# Stored levels of an ideal subthreshold latch

Two cross-coupled inverters hold a bit at a supply $V_{DD}$ of a few thermal voltages. With $v_T=k_BT/q$ and $E=e^{V_{DD}/v_T}$, the result to be derived is

$$V_\pm=v_T\ln\frac{E\pm\sqrt{E^2-4E}}{2},\qquad E>4 .$$

One node sits at $V_+$ and the other at $V_-$. The two levels add up to $V_{DD}$, and they merge at $V_{DD}/2$ when $E=4$. Two routes lead there: the first solves the balance of currents at rest, the second follows the node voltages in time.

At each **Predict** prompt, cover the lines below it and write down your answer before reading on.

## The model cell

The setting is a model FinFET cell at 300 K with a supply of 60 mV. Its access transistors are off and carry no current, and its gates draw none. Ground is the zero of potential. The storage nodes are A and B. Inverter 1 has input A and output B; inverter 2 has input B and output A.

Each transistor follows the subthreshold law with slope factor $n=1$. For an inverter with input $V_{in}$ and output $V_{out}$, the pull-down and pull-up currents are

$$I_N=I_0\,e^{V_{in}/v_T}\left(1-e^{-V_{out}/v_T}\right),$$

$$I_P=I_0\,e^{(V_{DD}-V_{in})/v_T}\left(1-e^{-(V_{DD}-V_{out})/v_T}\right).$$

The prefactor $I_0$ contains the threshold voltage. "Balanced" means that $I_0$ is the same for both transistors. "Ideal slope" means $n=1$: at fixed drain voltage, the current changes tenfold when the gate moves by $v_T\ln 10$, here 59.5 mV.

At this temperature $v_T$ is 25.85 mV, so $E$ is 10.18.

## Route 1: balance of currents at rest

### Step 1. Turn exponentials into algebra

Set

$$X=e^{V_A/v_T},\qquad Y=e^{V_B/v_T}.$$

Both are positive. At rest no net current charges node B, so $I_N=I_P$ in inverter 1:

$$X\left(1-\frac1Y\right)=\frac EX\left(1-\frac YE\right).$$

Multiplication by $XY$ gives

$$X^2(Y-1)=Y(E-Y). \tag{1}$$

**Predict.** What is the equation for node A?

Inverter 2 has the roles of the nodes exchanged, so $X$ and $Y$ trade places:

$$Y^2(X-1)=X(E-X). \tag{2}$$

Equation (1) also confines the output. For $Y\le1$ its left side is zero or negative while its right side is positive. For $Y\ge E$ its left side is positive while its right side is zero or negative. Hence $1<Y<E$, which says that $V_B$ lies between the rails. Equation (2) says the same of $V_A$.

### Step 2. Add the two equations

Direct elimination of $X$ would raise the degree. The exchange symmetry suggests sums and differences instead.

**Predict.** Add (1) and (2). Which terms cancel?

The sum is

$$X^2Y+XY^2-X^2-Y^2=E(X+Y)-X^2-Y^2 .$$

The squares cancel, and what remains factors:

$$(X+Y)(XY-E)=0 .$$

Since $X+Y>0$,

$$XY=E. \tag{3}$$

Taking logarithms gives $V_A+V_B=V_{DD}$. The sum rule therefore holds at every rest point of this latch, before any level is known.

### Step 3. Subtract them

Subtracting (2) from (1), with all terms brought to the left, gives

$$XY(X-Y)-2(X^2-Y^2)+E(X-Y)=0,$$

or

$$(X-Y)\left[XY-2(X+Y)+E\right]=0. \tag{4}$$

**Predict.** Each factor gives one kind of rest point. Which kind can store a bit?

If $X=Y$, equation (3) gives $X=Y=\sqrt E$. Both nodes are at $V_{DD}/2$, so this point does not distinguish a 0 from a 1.

If the bracket vanishes, put $XY=E$ into it:

$$2E-2(X+Y)=0\quad\Longrightarrow\quad X+Y=E. \tag{5}$$

The two unknowns now have sum $E$ and product $E$. They are the roots of

$$t^2-Et+E=0,$$

which are

$$t_\pm=\frac{E\pm\sqrt{E^2-4E}}2 .$$

Nothing was lost or added on the way: if the sum and the difference of two equations hold, so do both equations. The candidates are thus $(V_A,V_B)=(V_+,V_-)$ and $(V_-,V_+)$, with $V_\pm=v_T\ln t_\pm$.

### Step 4. Find the merging point

**Predict.** At which $E$ do the two candidates become one?

Since $V_{DD}>0$, we have $E>1$, and the sign of $E^2-4E=E(E-4)$ is that of $E-4$. For $E>4$ the roots are real and distinct. At $E=4$ both equal 2, and $v_T\ln2$ is half of $v_T\ln4=V_{DD}$. For $E<4$ they are complex, and the midpoint is the one rest point left.

The merging supply is

$$V_c=2v_T\ln2,$$

which is 35.8 mV at 300 K. The given supply lies above it.

### Step 5. Check that the levels hold

A rest point stores a bit only if a small disturbance dies out. Use this test: displace node A slightly, let inverter 1 settle, then let inverter 2 settle. The displacement of A is multiplied by the product of the two inverter gains. The point holds if that product is below 1.

Let $g=dV_B/dV_A$ be the gain of inverter 1. Taking the logarithm of (1) and differentiating with respect to $V_A/v_T$ gives

$$2+\frac{Y}{Y-1}g=g-\frac{Y}{E-Y}g .$$

Because $\frac{Y}{Y-1}-1=\frac1{Y-1}$,

$$g=-\frac{2}{\dfrac1{Y-1}+\dfrac Y{E-Y}} . \tag{6}$$

**Predict.** What does (6) give at the midpoint $Y=\sqrt E$?

Both terms in the denominator equal $1/(\sqrt E-1)$, so $g=-(\sqrt E-1)$. Inverter 2 has the same gain there, and the loop product is $(\sqrt E-1)^2$. For $E>4$ it exceeds 1: the midpoint does not hold.

At the split points, (5) gives $E-Y=X$. Equations (3) and (5) together give $XY=X+Y$, hence $Y-1=Y/X$. Then

$$g=-\frac2{X/Y+Y/X}=-\frac{2XY}{X^2+Y^2}.$$

With $X^2+Y^2=(X+Y)^2-2XY=E^2-2E$, this becomes

$$g=-\frac{2}{E-2}. \tag{7}$$

The expression before (7) is unchanged when $X$ and $Y$ trade places, so inverter 2 has the same gain. The loop product is $4/(E-2)^2$, which is below 1 for $E>4$. Both split points hold, and the result follows.

## Route 2: motion of the node voltages

This route starts again from the two current formulas. It uses none of equations (1) to (7).

### Step 1. Measure from the midpoint

Let

$$w=\frac{V_A-V_{DD}/2}{v_T},\qquad u=\frac{V_B-V_{DD}/2}{v_T},\qquad s=e^{V_{DD}/2v_T}=\sqrt E .$$

For inverter 1 the currents become

$$\frac{I_N}{I_0}=s\,e^{w}-e^{w-u},\qquad \frac{I_P}{I_0}=s\,e^{-w}-e^{u-w}.$$

**Predict.** What functions appear in $I_P-I_N$?

The exponentials pair off into hyperbolic sines:

$$I_P-I_N=-2I_0\left[s\sinh w+\sinh(u-w)\right].$$

### Step 2. Write the equations of motion

Give each node the same constant capacitance $C$ to ground, with no capacitance between the nodes. The net current into B is $C\,dV_B/dt$. With the dimensionless time

$$\tau=\frac{2I_0t}{Cv_T},$$

the two nodes obey

$$\frac{du}{d\tau}=-s\sinh w-\sinh(u-w),$$

$$\frac{dw}{d\tau}=-s\sinh u-\sinh(w-u).$$

A node that starts between the rails stays there. At zero volts its pull-down current vanishes and its pull-up current charges it; at $V_{DD}$ the roles are reversed.

### Step 3. Separate common and differential motion

A stored bit is a difference between the nodes. Define

$$p=\frac{u+w}2,\qquad q=\frac{u-w}2,$$

so that $u=p+q$ and $w=p-q$. Positive $q$ means that B is the higher node.

**Predict.** In the sum of the two equations, what happens to the terms $\sinh(u-w)$ and $\sinh(w-u)$?

They cancel, because the hyperbolic sine is odd. With $\sinh u+\sinh w=2\sinh p\cosh q$,

$$\frac{dp}{d\tau}=-s\sinh p\cosh q. \tag{8}$$

For the difference, use $\sinh u-\sinh w=2\cosh p\sinh q$ and $u-w=2q$:

$$\frac{dq}{d\tau}=s\cosh p\sinh q-\sinh2q .$$

Since $\sinh2q=2\sinh q\cosh q$,

$$\frac{dq}{d\tau}=\sinh q\,\left(s\cosh p-2\cosh q\right). \tag{9}$$

### Step 4. Let the common part die

**Predict.** Can $p$ settle at a value other than zero?

It cannot. In (8), $\cosh q\ge1$ and $|\sinh p|\ge|p|$, so

$$|p(\tau)|\le|p(0)|\,e^{-s\tau}.$$

From any start, $p$ tends to zero. Since $V_A+V_B=V_{DD}+2v_Tp$, the sum of the node voltages tends to $V_{DD}$. The sum rule appears here as the end of a decay.

### Step 5. Find where the difference settles

Take a start with $q>0$. By (9), $q=0$ is a line that no trajectory crosses, so $q$ stays positive.

**Predict.** With $p=0$, for which $q$ does the motion stop?

The bracket in (9) vanishes at

$$\cosh Q=\frac s2, \tag{10}$$

which has a positive solution $Q$ when $s>2$, that is $E>4$.

The trajectory does reach $Q$ in the limit, even when $p$ starts away from zero:

- **From below.** Since $\cosh p\ge1$, the rate in (9) is at least $\sinh q\,(s-2\cosh q)$, which is positive for $0<q<Q$. So $q$ cannot remain below any level smaller than $Q$.
- **From above.** For every $\varepsilon>0$ there is a time after which $s\cosh p<s+\varepsilon$. From then on $q$ falls wherever $2\cosh q>s+\varepsilon$. As $\varepsilon$ can be as small as desired, $q$ cannot remain above any level larger than $Q$.

Hence $q\to Q$. Exchanging the nodes shows that a start with $q<0$ ends at $-Q$. A start with $q=0$ keeps $q=0$ and ends at the midpoint, so equal node voltages form the boundary between the two stored bits.

If $s\le2$, the argument "from above" drives every positive $q$ to zero. The latch then forgets its bit.

### Step 6. Return to volts

The stored levels are

$$V_\pm=\frac{V_{DD}}2\pm v_T\,\mathrm{arcosh}\frac{\sqrt E}2. \tag{11}$$

**Predict.** How does (11) turn into the logarithm stated at the outset?

Solving (10) for the exponential gives

$$e^{\pm Q}=\frac s2\pm\sqrt{\frac{s^2}4-1}.$$

Multiply by $s=\sqrt E$, which is $e^{V_{DD}/2v_T}$:

$$e^{V_\pm/v_T}=\frac{E\pm\sqrt{E^2-4E}}2 .$$

The logarithm of this line is the result. At $E=4$, (10) gives $Q=0$, and both levels are at $V_{DD}/2$.

The plot below shows where the two node voltages settle from an unequal start between the rails, as the supply varies at a fixed temperature of 300 K. Up to the merging supply of 35.8 mV both nodes end at the midpoint. Above it the levels split, steeply at first, and the lower one falls towards ground as the supply rises.

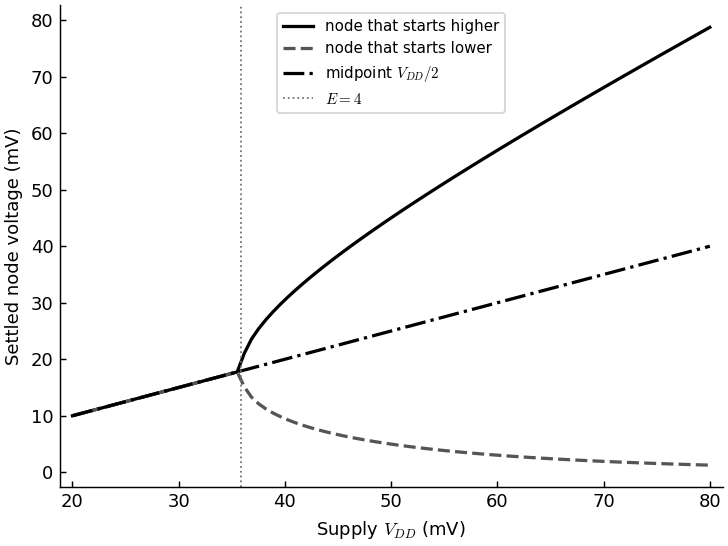

### Step 7. Read off the rates of return

Near a stored point, put $p=0$, $q=Q$ into the derivatives of (8) and (9). The mixed derivatives contain the factor $\sinh p$ and vanish. The common part decays at the rate

$$s\cosh Q=\frac E2,$$

and the difference at the rate

$$2\sinh^2Q=\frac E2-2=\frac{E-4}2,$$

both per unit of $\tau$. The second rate is the smaller one, and it goes to zero as $E\to4$. The restoring action on the bit fades at the same supply at which the levels merge.

## Numbers for the given cell

At 300 K and 60 mV the formulas give the following rest points.

| Rest point | $V_A$ (mV) | $V_B$ (mV) | Loop gain product |
|---|---|---|---|
| Bit with B high | 3.02 | 57.0 | 0.0597 |
| Midpoint | 30 | 30 | 4.80 |
| Bit with A high | 57.0 | 3.02 | 0.0597 |

The stored levels are 54.0 mV apart. By the sum rule, the high level misses the supply rail by the same voltage by which the low level misses ground.

## What each route assumes

Both routes share these premises:

- the subthreshold law with $n=1$ for all four transistors of the latch;
- equal prefactors $I_0$ for the pull-up and pull-down transistor of an inverter;
- no current through the access transistors or gates;
- one temperature and a constant positive supply.

They differ in the rest:

| | Route 1 | Route 2 |
|---|---|---|
| Starting condition | Zero net current at each node | Charge balance at each node in time |
| Capacitance | Not used for the levels | Constant, to ground, with equal $I_0/C$ at both nodes |
| Strength of the two inverters | May differ, since $I_0$ cancels in each balance | May differ only if $I_0/C$ stays equal |
| Meaning of "stored" | A small disturbance shrinks after one trip round the loop, each inverter settling in turn | The voltages approach the point as time passes |
| Reach of the stability claim | Small disturbances | Every start between the rails with unequal node voltages |

**Predict.** If the capacitances were unequal, would the levels shift?

They would not. At rest the time derivatives vanish, and the capacitances drop out of the charge balance. What would be lost is the cancellation that led to (8), and with it this proof of approach from every start.

## Practice

**1. A lower supply.** Find the levels at 40 mV and 300 K.

*Answer.* Here $E$ is 4.70, which is above 4. The levels are 30.5 mV and 9.49 mV.

**2. Lower still.** Does the latch keep a bit at 30 mV and 300 K?

*Answer.* Now $E$ is 3.19, which is below 4. The midpoint is the one rest point, and no bit is kept.

**3. Heating the cell.** Keep the supply at 60 mV and all premises. At what temperature do the levels merge?

*Answer.* Set $V_{DD}=2(k_BT/q)\ln2$ and solve:

$$T_c=\frac{qV_{DD}}{2k_B\ln2}.$$

For this model cell $T_c$ is 502 K.

**4. How the levels open.** Let the supply exceed $V_c$ by a small $\delta$. Find the leading term of $V_+-V_-$.

*Answer.* Since $e^{V_c/2v_T}=2$, equation (10) reads $\cosh Q=e^{\delta/2v_T}$. To leading order $Q^2/2=\delta/2v_T$, so $Q=\sqrt{\delta/v_T}$ and

$$V_+-V_-=2v_TQ\approx2\sqrt{v_T\delta}.$$

The separation grows as the square root of the excess supply.